Margin comments on the stoichiometric plateau of SrTi₁₋ₓFeₓO₃₋δ

1. Beside "2δ + p = x + n"
All amounts are counted per formula unit. Fe³⁺ on a Ti⁴⁺ site carries charge −1 relative to the perfect lattice, an oxygen vacancy carries +2, and p and n count holes and electrons. Other defects and defect association are left out. Neutrality then gives the line above. At δ = x/2 it requires n = p, and np = Ki makes both equal to k = √Ki. Comments 1 to 11 place no upper limit on n or p; comment 12 does.

2. Beside "p ∝ δ^(1/2) P^(1/4)"
P is the oxygen partial pressure of an ideal gas, and P° is the standard pressure. The reaction is ½O₂ + vacancy → lattice oxygen + 2 holes. With ideal mass action and the activity of occupied oxygen sites set to one,
p² = K δ (P/P°)^(1/2).
Let P* be the pressure at which δ = x/2. Setting p = k there gives
P* = P° [2Ki/(K x)]².

3. Beside "the isotherm": how many parameters does it have?
Dimensional analysis turns the pressures into a ratio and leaves x, Ki and K as pure numbers. A scaling removes one of these three: multiply δ, x, n, p and K by λ and Ki by λ², and all three equations keep their form. This leaves the two groups Ki/x² and K/x. The constant K enters the equations through the product K(P/P°)^(1/2), which equals (2Ki/x)(P/P*)^(1/2), so referring the pressure to P* instead of P° absorbs K/x. Define
D = 2δ/x, κ = √Ki/x, L = ln(P/P*).
Then p = k D^(1/2) e^(L/4), and neutrality becomes
D − 1 = −2κ sinh(L/4 + ½ ln D).
One parameter, κ, fixes the shape. Solved for the pressure,
L = −2 ln D − 4 asinh[(D − 1)/(2κ)].
The right side falls steadily with D, so each pressure has one δ.

The numbers below use x = 0.1, an assumed Ki = 4 × 10⁻⁶ and an assumed P* = 10⁻⁴ Pa, at one fixed temperature. They describe this model, with k = 0.00200 and κ = 0.0200.

4. Beside "2δ − x = −2√Ki sinh(L/4)"
This form drops ½ ln D, which amounts to freezing δ at x/2 in the mass-action law. To restore it for small κ at fixed L, insert D = 1 − 2κ sinh(L/4) + κ²D₂. The logarithm contributes ½ ln D ≈ −κ sinh(L/4), and the second order gives D₂ = 2 sinh(L/4) cosh(L/4). Hence
D = 1 − 2κ sinh(L/4) + κ² sinh(L/2) + …
The correction divided by the leading term has magnitude κ cosh(L/4). The sinh form therefore requires κ cosh(L/4) ≪ 1, which is more than κ ≪ 1.

5. Beside "slope −√Ki/4"
Differentiate L(D) at D = 1: dL/dD = −2(1 + κ)/κ. With δ = xD/2,
dδ/d ln P = −(√Ki/4)/(1 + κ) at δ = x/2.
The short form is the limit κ → 0. Call the magnitude m. Then m = kx/[4(k + x)], and the inversion is
√Ki = 4mx/(x − 4m).
In the model m = 4.90 × 10⁻⁴ per unit of ln P, or 0.00113 per decade. The shortcut Ki = 16m² returns the true Ki multiplied by 1/(1 + κ)², here 0.961.

Temperature enters through k. If ΔH is the enthalpy of the reaction that creates one electron and one hole, the van 't Hoff equation gives, at fixed x,
d ln m/d(1/T) = −ΔH/[2R(1 + κ)].
For κ → 0 the slope thus carries half the enthalpy.

6. Beside "its inflection": which one?
An inflection of δ against ln P needs d²L/dD² = 0. With v = 1 − D this condition reads
4κ² = f(v), f(v) = [2v(1 − v)²]^(2/3) − v².
For D > 1 both terms of the second derivative are positive, so there is no solution. For 0 < v < 1, f starts at zero, rises to a single maximum and then falls to −1. The maximum is single because
f′ = (2v/3)[2^(2/3) v^(−4/3) (1 − v)^(1/3) (1 − 3v) − 3],
whose bracket falls through zero once below v = 1/3 and stays negative beyond. Two inflections therefore exist while κ < 0.303, and none above.

For small κ the first lies at v ≈ 4κ³, L ≈ 8κ². It is slightly displaced from δ = x/2 towards oxidation. The second tends to D = √2 − 1, where the slope tends to −x/(12 + 8√2), which contains no Ki. For the model's x this limiting magnitude is 0.00429. Put into 16m² by mistake, it would return 2.94 × 10⁻⁴ in place of Ki = 4 × 10⁻⁶. The inflection that carries Ki is the one next to δ = x/2.

7. Beside the oxidising end
Let κ → 0 at fixed a = κ e^(L/4). The electrons drop out, and D − 1 = −a√D has the solution
√D = [√(a² + 4) − a]/2.
Small a: D = 1 − a + a²/2 + …
Large a: D = 1/a² − 2/a⁴ + …
Far out, δ falls as P^(−1/2) while p tends to x. The leading terms 1 and 1/a² cross at a = 1, that is at
P(ox) = P* κ^(−4) = P° (2x/K)².
Ki has cancelled, because this corner involves holes alone. At the corner D = 0.382, so the bend is broad.
At P = 20000 Pa the full equation gives δ = 0.00665 for the model.

8. Beside the reducing end
Let κ → 0 at fixed b = κ e^(−L/4). Now the holes drop out, and √D (D − 1) = b.
Small b: D = 1 + b − b²/2 + …
Large b: D = b^(2/3) + 2/3 + …
The second line follows from D(1 − 1/D)^(2/3) = b^(2/3). Far out, δ grows as P^(−1/6). The leading terms cross at b = 1, that is at P(red) = P* κ⁴, where D = 1.75.

9. Beside "plateau": how wide?
The corners enclose 8 log₁₀(1/κ) decades of pressure, here 13.6. That is a distance between asymptotes. If D must stay within ±ε of one, L(D) gives the width in ln P directly:
ΔL = 8 asinh[ε/(2κ)] + 4 atanh ε.
For ε = 0.05 this is 3.73 decades. For ε ≪ κ the width is 4ε(1 + κ)/κ, proportional to the tolerance. For κ ≪ ε ≪ 1 it becomes 8 ln(ε/κ). The change between these laws lies near ε = 2κ.

How much of the distance between the corners is really flat? The plot shows D against P from the full equation and from the leading terms of comments 7 and 8, with x = 0.1, Ki = 4 × 10⁻⁶ and P* = 10⁻⁴ Pa held fixed. The leading terms have their kinks at P(red) and P(ox), 13.6 decades apart, while the full isotherm bends gradually and stays within ε = 0.05 of one only between the two vertical lines, over 3.73 decades.

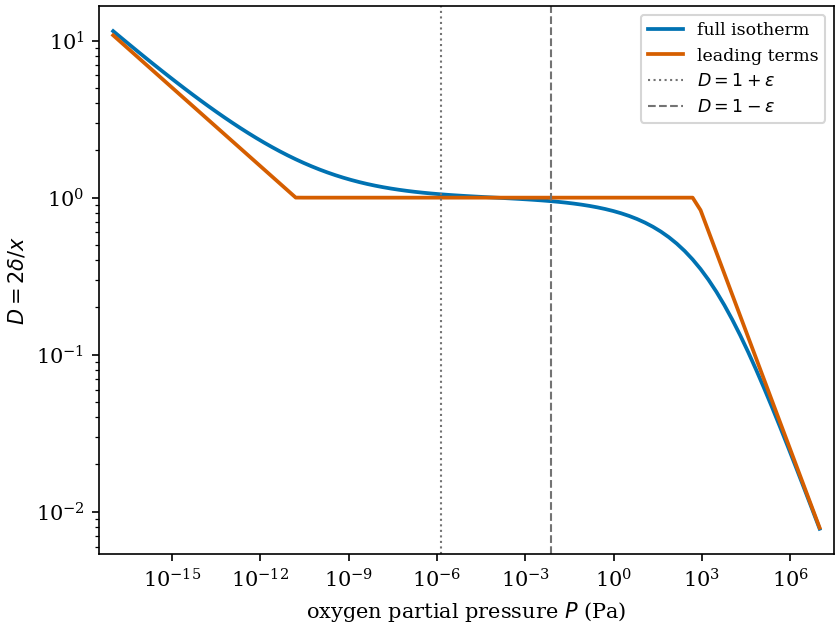

10. Beside "acceptor-doped": what does x do?
Hold Ki and K fixed and vary x. Then κ ∝ 1/x, P* ∝ x^(−2), P(ox) ∝ x² and P(red) ∝ x^(−6). More acceptor widens the plateau at both ends and moves its centre to lower pressure. With the assumed constants above, pressures in Pa and m per unit of ln P:

x | κ | P(red) | P* | P(ox) | m
0.01 | 0.200 | 1.60 × 10⁻⁵ | 0.0100 | 6.25 | 4.17 × 10⁻⁴
0.03 | 0.0667 | 2.19 × 10⁻⁸ | 0.00111 | 56.2 | 4.69 × 10⁻⁴
0.1 | 0.0200 | 1.60 × 10⁻¹¹ | 10⁻⁴ | 625 | 4.90 × 10⁻⁴

The opposite regime is κ ≫ 1, where the intrinsic carriers outnumber the acceptors. Expanding the asinh at fixed L gives
D = e^(−L/2) [1 + (1 − e^(−L/2))/κ + …].
There is no plateau: δ follows P^(−1/2) through the stoichiometric point, and m tends to x/4. The slope then measures x and has lost Ki. The two limits of m, k/4 and x/4, are equal at κ = 1. On reduction the P^(−1/2) law gives way to P^(−1/6) where the two asymptotes cross, at D = κ, or 2δ = √Ki.

11. Beside "slope read from data"
A slope taken between L = −Λ and L = +Λ is a secant. The expansion of comment 4 gives its magnitude as
(k/Λ) sinh(Λ/4) [1 − κ cosh(Λ/4)],
up to relative order κ². For κ → 0 and small Λ this is (k/4)(1 + Λ²/96). Curvature raises the secant and the variation of δ in the mass-action law lowers it. With one decade on each side of P*, the curvature factor is 1.06. Sixteen times the square of the model's secant then equals 1.07 times Ki.

12. Beside "measures the disproportionation constant"
Now let every electron be an Fe²⁺ and every hole an Fe⁴⁺. The amount of Fe³⁺ is x − n − p, and 2Fe³⁺ → Fe²⁺ + Fe⁴⁺ has the constant
K_D = np/(x − n − p)².
So np is no longer constant along the isotherm. Write s = √K_D. At δ = x/2, n = p = k still holds, now with k = xs/(1 + 2s). Oxidation consumes Fe³⁺, so p/(x − n − p) takes the place of p in the law P^(1/4) δ^(1/2). With u = s D^(1/2) e^(L/4) for this ratio, neutrality reads
D − 1 = (s²/u − u)/(1 + u + s²/u).
Differentiation at D = 1, L = 0 gives
m = (x/4) s/(1 + 3s), hence s = 4m/(x − 12m).
Expressed through k, this is again m = kx/[4(k + x)]. The slope thus yields the carrier number at the stoichiometric point in both descriptions, and the statistics decide which constant follows from it. The model's m gives K_D = 4.34 × 10⁻⁴, whereas Ki/x² = 4.00 × 10⁻⁴. The two agree in the limit s → 0.

The outer regimes do change. Since k/x = s/(1 + 2s) stays below 1/2, the regime κ ≫ 1 cannot be reached. On reduction n saturates at x and δ tends to x, so the P^(−1/6) growth of comment 8 is absent. On oxidation u becomes large, D → 1/u, and therefore D → s^(−2/3) e^(−L/6): δ falls as P^(−1/6) where comment 7 had P^(−1/2).